Bottom coverage of an electroless seed in a blind via: a wrong solution and its repair

The first solution given below is wrong. It assigns to a cylindrical via the ratio of perimeter to area that belongs to a trench, and so it overestimates the thickness of the seed on the base. A count of the metal ions exposes the fault.

The problem and its premises

A blind via is a circular cylinder of radius R and depth L, open to the plating bath at one end. The coordinate z runs from the mouth, z = 0, to the base, z = L, and r is the distance from the axis. The premises are these.

(a) The via is filled with liquid at rest and free of bubbles. The dissolved metal is one species of concentration c, which moves by diffusion with a constant coefficient D. Migration is left out.

(b) Wall and base are catalytic from the start and consume metal ions at the rate kc per unit area, where c is the concentration next to the surface. The rate constant k has the dimension of a velocity and is the same everywhere. There is no reaction in the volume of the liquid.

(c) The concentration on the plane of the mouth is held at c₀.

(d) The concentration is steady, and the deposit is thin compared with R, so that R and L are treated as fixed.

(e) The Biot number Bi = kR/D is small compared with 1, and the concentration is taken as uniform over each cross-section.

Each ion consumed adds one atom to a film of uniform density, so the local growth rate is proportional to kc. The bottom coverage S, defined as the growth rate on the base divided by that at the mouth, is therefore S = c(L)/c₀. By (b) and (d) it is also the ratio of the two film thicknesses.

The example is a copper seed in a via of diameter 2 µm and depth 40 µm, so that L/R = 40. The bath is a model with the assumed values k = 1 µm/s and D = 500 µm²/s, which give Bi = 0.0020. All coverages quoted below are results of this model.

The wrong attempt

Let the feature have cross-sectional area A and perimeter P. In a slice of thickness dz, diffusion delivers the net amount AD(d²c/dz²)dz per unit time, and the wall consumes Pkc dz. In the steady state

d²c/dz² = (k/D)(P/A)c,   (1)

with c = c₀ at the mouth and −D dc/dz = kc at the base.

A feature of width w has two facing walls, which supply a wall area 2/w per unit volume. The via has width 2R, so the attempt sets

P/A = 2/w = 1/R.   (2, wrong)

Quantities that follow from this choice carry the subscript t. Define

q_t = L√(k/(DR)),   β_t = kL/(Dq_t) = q_t R/L.

With s = 1 − z/L, the solution of (1) that meets both boundary conditions is

c_t = c₀S_t[cosh(q_t s) + β_t sinh(q_t s)],   (3, wrong)

where the coverage is

S_t = 1/[cosh q_t + β_t sinh q_t].   (4, wrong)

In the example q_t = 1.79 and β_t = 0.0447, and the attempt ends with the wrong answer S_t = 0.312.

The symptom

Expression (4) is dimensionless, tends to 1 as k → 0, and falls as the via is made deeper. It would have these properties for any positive value of P/A, so they cannot test (2). Conservation of metal can: in the steady state, the ions entering through the mouth must equal those deposited on the wall and the base of the actual cylinder.

Express all three rates in units of πR²kc₀. The mouth and the base each have area πR², and a strip of wall has area 2πR dz. For any profile c(z), therefore,

N_in = −[D/(kc₀)] dc/dz at z = 0,
N_wall = [2/(Rc₀)] ∫ c dz, taken from 0 to L,
N_base = c(L)/c₀,   (5)

and conservation requires N_in = N_wall + N_base. Inserting the profile (3), and using L/(Rq_t) = 1/β_t in the wall integral, gives

N_in = S_t[cosh q_t + (sinh q_t)/β_t],
N_wall = 2S_t[cosh q_t − 1 + (sinh q_t)/β_t],
N_base = S_t.

These satisfy

N_in = N_wall/2 + N_base.   (6)

Half of the metal deposited on the wall has no source. In the example N_in = 21.2, while N_wall = 41.9 and N_base = 0.312. The via would gain 1.99 times as much copper as enters it.

The defect survives in the limit of a slow reaction. As k → 0 the concentration tends to c₀ throughout, and N_wall + N_base tends to 2L/R + 1, the plated area divided by the area of the mouth. The inflow calculated from (3) tends to L/R + 1. Since the concentration is uniform in this limit, the mismatch cannot be blamed on premise (e). It is an error in an area, and (6) places it on the wall.

The faulty line

The faulty line is (2). The slice balance (1), the boundary conditions and the algebra after (2) are sound.

A rectangular opening of width w and length b has P = 2(w + b) and A = wb, so that

P/A = 2/w + 2/b.

The value 2/w is the limit b → ∞, a long trench, whose liquid is bounded in one lateral direction. The liquid in a via is bounded in both. For a circle

P/A = 2πR/(πR²) = 2/R,   (7)

which is 4/w for a diameter w. A via has twice as much wall per unit volume as a trench of the same width. Equation (4) thus solves a different problem: a long trench of width 2R or, since 2/(2R) = 1/R, a via of radius 2R. In the example the attempt has calculated the coverage of a via of diameter 4 µm.

The mended derivation

Starting from the diffusion equation in cylindrical coordinates lets the geometry supply the factor. Premises (a) to (d) give

(1/r) ∂/∂r (r ∂c/∂r) + ∂²c/∂z² = 0,   (8)

with −D ∂c/∂r = kc at r = R, −D ∂c/∂z = kc at z = L, and c = c₀ at z = 0. Define the cross-sectional mean

C(z) = (2/R²) ∫ c(r, z) r dr, taken from 0 to R.

Multiply (8) by 2r/R² and integrate over r. The radial term is a total derivative and leaves (2/R) ∂c/∂r at the wall, which the wall condition turns into −[2k/(DR)]c(R, z). Hence

d²C/dz² = [2k/(DR)] c(R, z).   (9)

Premise (e) has not been used so far. It now replaces the wall value c(R, z) by C(z), and (9) becomes (1) with the ratio (7). In terms of s = 1 − z/L,

d²C/ds² = q²C,   q = L√(2k/(DR)).   (10)

Averaging the base condition over the cross-section gives dC/ds = (kL/D)C at s = 0; the sign changes because s increases towards the mouth. The solution of (10) with this slope at the base is

C = C(L)[cosh(qs) + β sinh(qs)],

where

β = kL/(Dq) = qR/(2L) = √(Bi/2).

The mouth condition, C = c₀ at s = 1, fixes C(L). Under premises (a) to (e) the bottom coverage is

S = 1/[cosh q + (kL/(Dq)) sinh q].   (11)

The term cosh q describes depletion by the wall, and the term in sinh q adds the consumption on the base. Comparison with the attempt shows that q = √2 q_t and β = β_t/√2. In the example q = 2.53, β = 0.0316 and

S = 0.154.

The count of ions now closes. Inserting C in (5), with 2L/(Rq) = 1/β, gives

N_in = S[cosh q + (sinh q)/β],
N_wall = S[cosh q − 1 + (sinh q)/β],
N_base = S,

so that N_in = N_wall + N_base. The values in the example are N_in = 31.25, N_wall = 31.09 and N_base = 0.15.

A check without radial averaging

Premise (e) can be tested by solving (8) by separation of variables. The radial functions regular on the axis are the Bessel functions J₀(λr/R), and the wall condition selects the positive roots λ₁ < λ₂ < … of

λJ₁(λ) = Bi J₀(λ).   (12)

The axial factor that satisfies the base condition is cosh(λ(L − z)/R) + (Bi/λ) sinh(λ(L − z)/R). Expand the uniform concentration at the mouth in the radial functions, which are orthogonal with weight r, and average the resulting series over the base. The coverage is then

S_full = Σₙ gₙ/[cosh(λₙL/R) + (Bi/λₙ) sinh(λₙL/R)],   (13)

with the weights

gₙ = 4J₁(λₙ)²/{λₙ²[J₀(λₙ)² + J₁(λₙ)²]} = 4Bi²/[λₙ²(λₙ² + Bi²)].

The second form follows from (12). The weights are positive, and they sum to 1 because the series reproduces c₀ at the mouth.

For small λ the ratio λJ₁/J₀ is λ²/2 + λ⁴/16 + …, so the first root obeys

λ₁² = 2Bi(1 − Bi/4 + …).

To leading order in Bi, λ₁L/R = q, Bi/λ₁ = β and g₁ = 1. The first term of (13) therefore reduces to (11), and the factor 2 under the root in q has appeared without any appeal to a perimeter.

The remaining terms can be bounded. The ratio λJ₁/J₀ has the positive derivative λ(J₀² + J₁²)/J₀², so (12) has one root below the first zero of J₀. From there to the first positive zero of J₁, j = 3.832, the ratio is negative. All later roots thus exceed j, and their terms together contribute less than 1/cosh(jL/R), which is 5.5 × 10⁻⁶⁷ in the example.

With λ₁ = 0.06323, equation (13) gives S_full = 0.1536, against S = 0.1535 from (11). Radial averaging changes the coverage of this via by 0.062 per cent.

The size of the error

The attempt gives 0.312 where the mended result is 0.154. It overestimates the coverage by a factor of 2.03. If plating is stopped when the film at the mouth is 30 nm thick, the attempt promises 9.4 nm of copper on the base, whereas the model deposits 4.6 nm.

The sign of the error does not depend on the assumed values. Both (4) and (11) have the form

1/S = cosh q + (kL/D)(sinh q)/q,

with the same kL/D. The functions cosh q and (sinh q)/q are power series in q² with positive coefficients, so both increase with q. Since q_t < q, it follows that S_t > S for every positive k.

The magnitude of the error depends on the depth. With R, k and D kept at the values of the example, the two formulas give:

L (µm) | q | S_t (wrong) | S (mended) | S_t/S
10 | 0.632 | 0.891 | 0.814 | 1.09
20 | 1.26 | 0.679 | 0.509 | 1.33
40 | 2.53 | 0.312 | 0.154 | 2.03
80 | 5.06 | 0.0534 | 0.0123 | 4.34

For weak depletion, expansion to first order in k gives

1 − S ≈ (kL/D)(L/R + 1),
1 − S_t ≈ (kL/D)(L/(2R) + 1).

Both coverages are then close to 1, but the attempt misses half of the wall's contribution to the shortfall. For strong depletion, q_t ≫ 1, each hyperbolic function tends to half an exponential, and

S_t/S ≈ [(1 + β)/(1 + √2 β)] exp[(1 − 1/√2)q].

Since β is independent of L and q is proportional to L, the factor of error grows exponentially with depth. No constant multiplier applied to (4) can repair it.

The bottom coverage from (4) and from (11) is plotted on a logarithmic scale against the depth $L$, with $R$ = 1 µm, $k$ = 1 µm/s and $D$ = 500 µm²/s held fixed. Both curves start near 1 and become straight lines in deep vias, where the mended one falls $\sqrt{2}$ times as steeply as the wrong one. The gap between them therefore keeps widening, from a factor of 2.03 at the depth of the example to 4.34 at 80 µm.

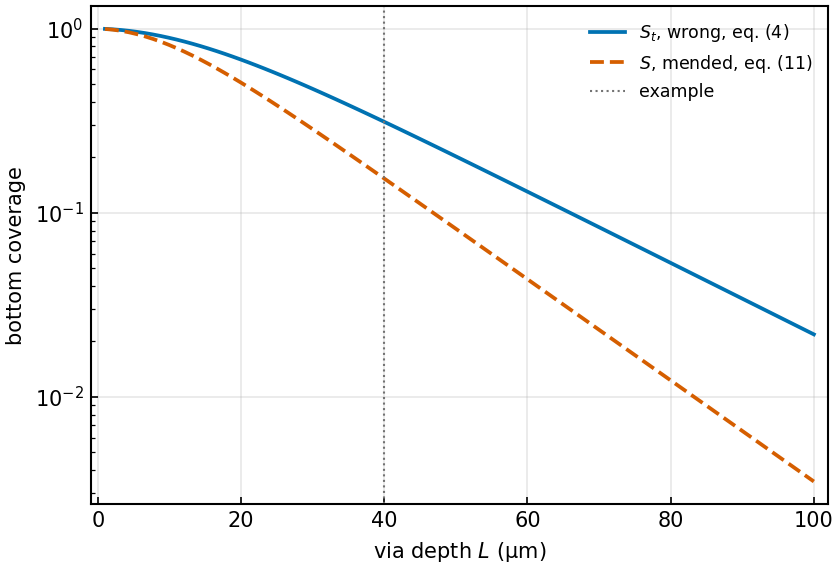

The error also enters the choice of a bath. Suppose that the via of the example must reach a coverage of at least S* = 0.5. The coverage falls as k rises, so there is a largest admissible rate constant. By (11) it follows from the root of

cosh q + [qR/(2L)] sinh q = 1/S*,

which is q = 1.30. This gives k = q²DR/(2L²) = 0.264 µm/s. The wrong formula leads instead to

cosh q_t + (q_t R/L) sinh q_t = 1/S*,

with the root q_t = 1.29, and permits k = q_t²DR/L² = 0.516 µm/s, which is too large by a factor of 1.95. By (11), a bath adjusted to that rate constant gives a coverage of 0.310, short of the required 0.5.